## Curvature coefficient of the backward diode

The curvature coefficient of a diode at zero bias is
$$\gamma=\frac{I''(0)}{I'(0)},$$
where primes denote derivatives with respect to the junction voltage $V$. The voltage is positive when the p side is positive, and $I$ is positive when it flows from p to n inside the diode. The elementary charge is $q>0$. This appendix derives the relation between $\gamma$ and responsivity, the value of $\gamma$ for a thermionic diode, and its value for interband tunnelling.

### 1. Curvature and responsivity

Let the current follow the static characteristic $I(V)$ at the signal frequency, and let $V=V_1\cos\omega t$ with $V_1$ small. To second order,
$$I(V)=I'(0)V+\tfrac12 I''(0)V^2 .$$
The cycle average of $\cos^2\omega t$ is $1/2$. The rectified current into a dc short circuit and the absorbed power are therefore, to this order,
$$\Delta I=\tfrac14 I''(0)V_1^2,\qquad P=\tfrac12 I'(0)V_1^2 .$$
Their ratio is the short-circuit current responsivity of the bare junction,
$$\frac{\Delta I}{P}=\frac{\gamma}{2}.$$
The sign of $\gamma$ gives the direction of the rectified current.

For a thermionic diode with $I=I_s[\exp(qV/nkT)-1]$, two differentiations give
$$\gamma_{\rm th}=\frac{q}{nkT}.$$
With $n\ge1$ this cannot exceed $q/kT$, which is 38.7 V$^{-1}$ at 300 K.

### 2. Premises for the tunnelling current

1. The n side has a parabolic conduction band of mass $m_c$, with its Fermi level $\xi_n>0$ above the band edge. The p side has a parabolic valence band of mass $m_v$, with its Fermi level $\xi_p>0$ below the band edge. Both bands are isotropic and doubly spin degenerate.
2. Tunnelling is elastic and conserves the transverse wavevector $k_\perp$. It is the sole current considered.
3. One transmission probability $D(V)$ serves for all states in the energy window. Section 5 evaluates it at the middle of the window and at $k_\perp=0$.
4. Each contact is in equilibrium with its own Fermi level.

Measure energy $E$ from the p-side Fermi level. The n-side Fermi level then lies at $qV$, the conduction-band edge at $qV-\xi_n$ and the valence-band edge at $\xi_p$. States on both sides share an energy in the window
$$qV-\xi_n<E<\xi_p,\qquad W=\xi_n+\xi_p-qV .$$
Forward bias narrows this window.

At energy $E$, the kinetic energies in the two bands require
$$\frac{\hbar^2k_\perp^2}{2m_c}\le E-qV+\xi_n,\qquad
\frac{\hbar^2k_\perp^2}{2m_v}\le \xi_p-E .$$
The allowed wavevectors fill a disc. Including spin, the number of transverse modes per area is $2\pi k_{\max}^2/(2\pi)^2=k_{\max}^2/2\pi$, so
$$N(E)=\frac{1}{\pi\hbar^2}\min\left[m_c(E-qV+\xi_n),\;m_v(\xi_p-E)\right].$$
With junction area $A$, the Landauer formula gives
$$I=\frac{qA}{h}D(V)\int N(E)\,[f(E-qV)-f(E)]\,\mathrm dE,\qquad
f(E)=\frac1{1+e^{E/kT}} . \tag{1}$$

### 3. The quadratic window law

As a function of $E$, $N$ is a triangle. Let $x=E-qV+\xi_n$ be the distance from the conduction-band edge. The two sides meet where $m_cx=m_v(W-x)$, that is, at $x=m_vW/(m_c+m_v)$. The height there is $m_rW/\pi\hbar^2$, with $m_r=m_cm_v/(m_c+m_v)$. Half the base times the height gives
$$\int N(E)\,\mathrm dE=\frac{m_rW^2}{2\pi\hbar^2}. \tag{2}$$

Now let $\xi_n$ and $\xi_p$ be small compared with $kT$. The expansion $f(E)=\frac12-E/4kT+E^3/48(kT)^3+\dots$ yields
$$f(E-qV)-f(E)=\frac{qV}{4kT}\left[1-\frac{3E^2-3EqV+(qV)^2}{12(kT)^2}+\dots\right].$$
Inside the window near zero bias, $|E|$ is at most of the order of the larger of $\xi_n$ and $\xi_p$. The corrections to the coefficients of $V$ and $V^2$ in the integral are therefore of second order in $\xi_{n,p}/kT$. At leading order, (1) and (2) give
$$I=\frac{q^2A\,m_r}{8\pi\hbar^2h\,kT}\,D(V)\,V(\xi_n+\xi_p-qV)^2 . \tag{3}$$

Write (3) as $I=K\,V\,g(V)$, where $K$ is constant and $g=D(V)(\xi_n+\xi_p-qV)^2$. Then $I'(0)=Kg(0)$ and $I''(0)=2Kg'(0)$, so that $\gamma=2g'(0)/g(0)$. The logarithmic derivative of $g$ gives
$$\gamma=-\frac{4q}{\xi_n+\xi_p}+2\left.\frac{\mathrm d\ln D}{\mathrm dV}\right|_{0}. \tag{4}$$
The first part is the window term. Its magnitude grows without limit as $\xi_n+\xi_p\to0$ at fixed temperature, so $q/kT$ does not bound it.

### 4. Window of finite width

The restriction to small $\xi/kT$ can be removed in the symmetric case $\xi_n=\xi_p=\xi$, $m_c=m_v=m$. Shift the energy to the middle of the window, $E=\varepsilon+qV/2$, and set $a=\xi-qV/2$. Then
$$N=\frac{m}{\pi\hbar^2}(a-|\varepsilon|),\qquad |\varepsilon|<a,$$
and the Fermi factor becomes $f(\varepsilon-qV/2)-f(\varepsilon+qV/2)$. This factor is odd in $V$, so it equals $-qVf'(\varepsilon)$ plus terms of third order in $V$. Those terms do not affect $I'(0)$ or $I''(0)$.

Since $-f'$ is even in $\varepsilon$, the required integral is twice
$$\Lambda(a)=\int_0^a(a-\varepsilon)[-f'(\varepsilon)]\,\mathrm d\varepsilon .$$
Integration by parts, with $f(0)=1/2$, gives
$$\Lambda(a)=\frac a2-\int_0^a f(\varepsilon)\,\mathrm d\varepsilon
=kT\ln\frac{1+e^{a/kT}}2-\frac a2
=kT\ln\cosh\frac{a}{2kT}.$$
Through second order in $V$ the current is therefore
$$I=\frac{qA}{h}D(V)\,\frac{2m}{\pi\hbar^2}\,qV\,\Lambda(\xi-qV/2). \tag{5}$$
The rule $\gamma=2g'(0)/g(0)$ now applies with $g=D\Lambda$. Because $\Lambda'(a)=\frac12\tanh(a/2kT)$ and $\mathrm da/\mathrm dV=-q/2$, the window term has the magnitude
$$\gamma_w=\frac{q}{2kT}\,\frac{\tanh y}{\ln\cosh y},\qquad y=\frac{\xi}{2kT}. \tag{6}$$

Two limits follow.

- For $y\to0$, $\tanh y\to y$ and $\ln\cosh y\to y^2/2$. Hence $\gamma_w\to2q/\xi=4q/(\xi_n+\xi_p)$, in agreement with (4).
- For $y\to\infty$, $\tanh y\to1$ and $\ln\cosh y\to y-\ln2$. Hence $\gamma_w\to q/\xi=2q/(\xi_n+\xi_p)$, half the value of the window term in (4).

The ratio $\tanh y/\ln\cosh y$ decreases with $y$. The numerator of its derivative is $\operatorname{sech}^2y\,\ln\cosh y-\tanh^2y$, which is negative because $\ln\cosh y=\frac12\ln(1+\sinh^2y)\le\frac12\sinh^2y$. The window term alone therefore exceeds $q/kT$ exactly when $\tanh y>2\ln\cosh y$, which means $\xi<$ 1.79 $kT$.

### 5. The field term

Consider a staggered heterojunction with these further premises. An undoped layer of thickness $d$ carries the whole potential drop. The heterointerface lies at its midplane, the permittivity is the same on both sides, and there is no interface charge. At the interface the conduction-band edge of the n-side material lies $E_i>0$ above the valence-band edge of the p-side material.

Following the bands from the n contact to the p contact gives the potential drop
$$q(V_b-V)=E_i+W,\qquad qV_b=E_i+\xi_n+\xi_p .$$
The field is uniform, with magnitude $\mathcal F=(V_b-V)/d$.

Take an electron at the middle of the window with $k_\perp=0$. At the interface the conduction-band edge on the n side is above its energy by
$$\tfrac12q(V_b-V)-\tfrac12W=\tfrac12E_i .$$
The valence-band edge on the p side is below its energy by the same amount. Let the wavefunction decay in each half as in a single parabolic band of mass $m$, with the barrier measured from the conduction-band edge on the n side and from the valence-band edge on the p side. In each half the barrier rises linearly from zero to $E_i/2$ over the length $\ell=E_i/(2q\mathcal F)$.

The WKB transmission with unit prefactor is $D=e^{-B}$, where
$$B=2\times2\int_0^\ell\frac{\sqrt{2mq\mathcal F x}}{\hbar}\,\mathrm dx
=\frac{8\sqrt{2m}}{3\hbar q\mathcal F}\left(\frac{E_i}{2}\right)^{3/2}. \tag{7}$$
For an energy displaced by $e$ from the middle of the window, $2(E_i/2)^{3/2}$ is replaced by $(E_i/2-e)^{3/2}+(E_i/2+e)^{3/2}$. The terms linear in $e$ cancel, so the exponent is stationary at the energy chosen in premise 3.

Equation (7) has the form $B=B_0V_b/(V_b-V)$, where $B_0$ is the zero-bias exponent. Therefore
$$\left.\frac{\mathrm d\ln D}{\mathrm dV}\right|_0=-\frac{B_0}{V_b}.$$
Forward bias weakens the field and lowers the transmission, so the field term has the same sign as the window term. Under the small-window premise of Section 3,
$$|\gamma|=\frac{4q}{\xi_n+\xi_p}+\frac{2B_0}{V_b}. \tag{8}$$
For a symmetric window of any width, $\gamma_w$ from (6) replaces the first term:
$$|\gamma|=\frac{q}{2kT}\frac{\tanh y}{\ln\cosh y}+\frac{2B_0}{V_b}. \tag{9}$$

### 6. Series resistance and capacitance

Let the junction conductance $G=I'(0)$ be in parallel with a constant capacitance $C$, and let this pair be in series with a resistance $R_s$. If the junction voltage has amplitude $V_1$, the power in the conductance is $\frac12GV_1^2$. The current through $R_s$ has the squared amplitude $(G^2+\omega^2C^2)V_1^2$. The fraction of the absorbed power that reaches $G$ is therefore
$$\eta=\frac{1}{1+R_sG+R_s\omega^2C^2/G}. \tag{10}$$

At dc, the rectified source $\Delta I$ drives a current $I_0$ through the external short. The voltage across the junction is then $-R_sI_0$, so $I_0=\Delta I-GR_sI_0$ and $I_0=\Delta I/(1+R_sG)$. The responsivity referred to the power absorbed by the whole diode has the magnitude
$$\mathcal R=\frac{|\gamma|}{2}\,\frac{\eta}{1+R_sG}. \tag{11}$$

From (5), the conductance is
$$G=\frac{q^2A}{h}\,e^{-B_0}\,\frac{2m\,kT}{\pi\hbar^2}\ln\cosh y . \tag{12}$$
With the charge on the planes that bound the undoped layer, $C=\varepsilon_r\varepsilon_0A/d$.

### 7. Illustration: a model GaAsSb/InGaAs detector at 94 GHz

Take a model junction of p-type GaAsSb and n-type InGaAs at 300 K that satisfies the premises above. The staggered alignment and all of the following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\xi_n=\xi_p=\xi$ | 30 meV |
| Interface gap $E_i$ | 250 meV |
| Undoped layer $d$ | 10 nm |
| Mass $m$, in free-electron masses | 0.05 |
| Relative permittivity $\varepsilon_r$ | 13 |
| Area $A$ | 1 µm² |
| Series resistance $R_s$ | 10 Ω |

The potential drop at zero bias is $V_b=$ 0.310 V, and (7) gives $B_0=$ 4.36. The ratio $\xi/kT$ is 1.16, which does not meet the small-window premise, so (9) is used. The contributions are:

| Quantity | Value (V$^{-1}$) |
|---|---|
| Window term from (6) | 63.3 |
| Field term $2B_0/V_b$ | 28.1 |
| Total $\lvert\gamma\rvert$ from (9) | 91.4 |
| Thermionic bound $q/kT$ | 38.7 |

The small-window expression $4q/(\xi_n+\xi_p)$ would give 66.7 V$^{-1}$ for the window term. The total is 2.36 times the thermionic bound, and the bare junction has a responsivity $|\gamma|/2=$ 45.7 A/W.

$\xi$, the depth of the Fermi level in both bands, is varied in the plot of $|\gamma|$ from (9) and its two terms, with $T=$ 300 K, $E_i=$ 250 meV, $d=$ 10 nm and a mass of 0.05 free-electron masses held fixed. Both terms fall as $\xi$ grows, the window term more steeply. The window term alone drops below the thermionic bound at $\xi=$ 46.3 meV, while the field term keeps the total above the bound up to a larger $\xi$.

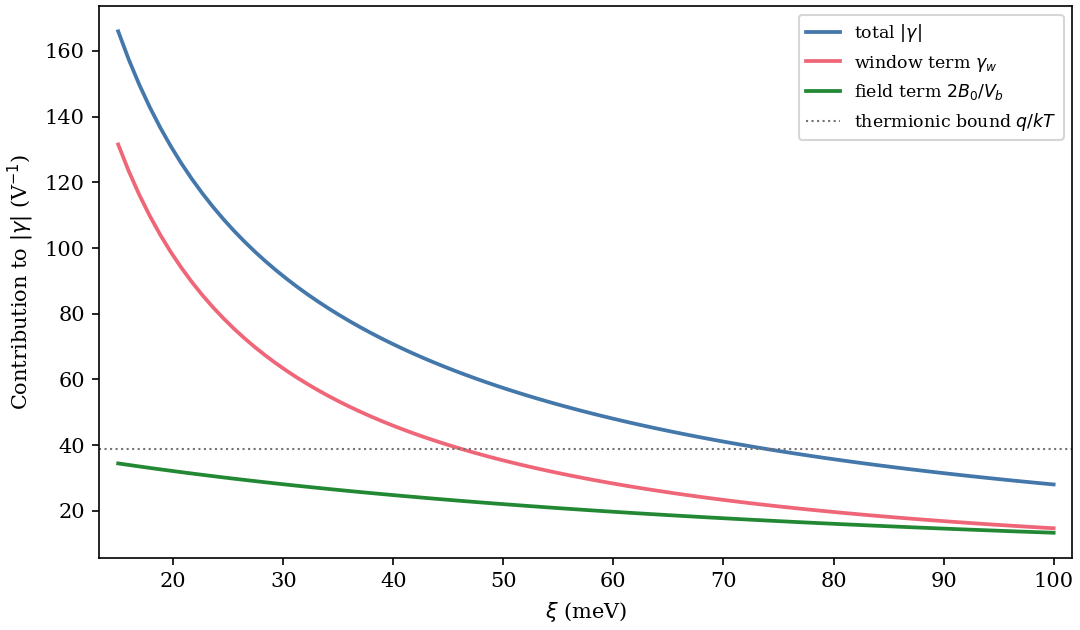

Equation (12) gives a junction resistance $1/G=$ 1170 Ω, and the capacitance is 11.5 fF. At 94 GHz the fraction of absorbed power that reaches the conductance is $\eta=$ 0.646. Equation (11) then gives the model detector a short-circuit responsivity of
$$\mathcal R=29.3\ \text{A/W}.$$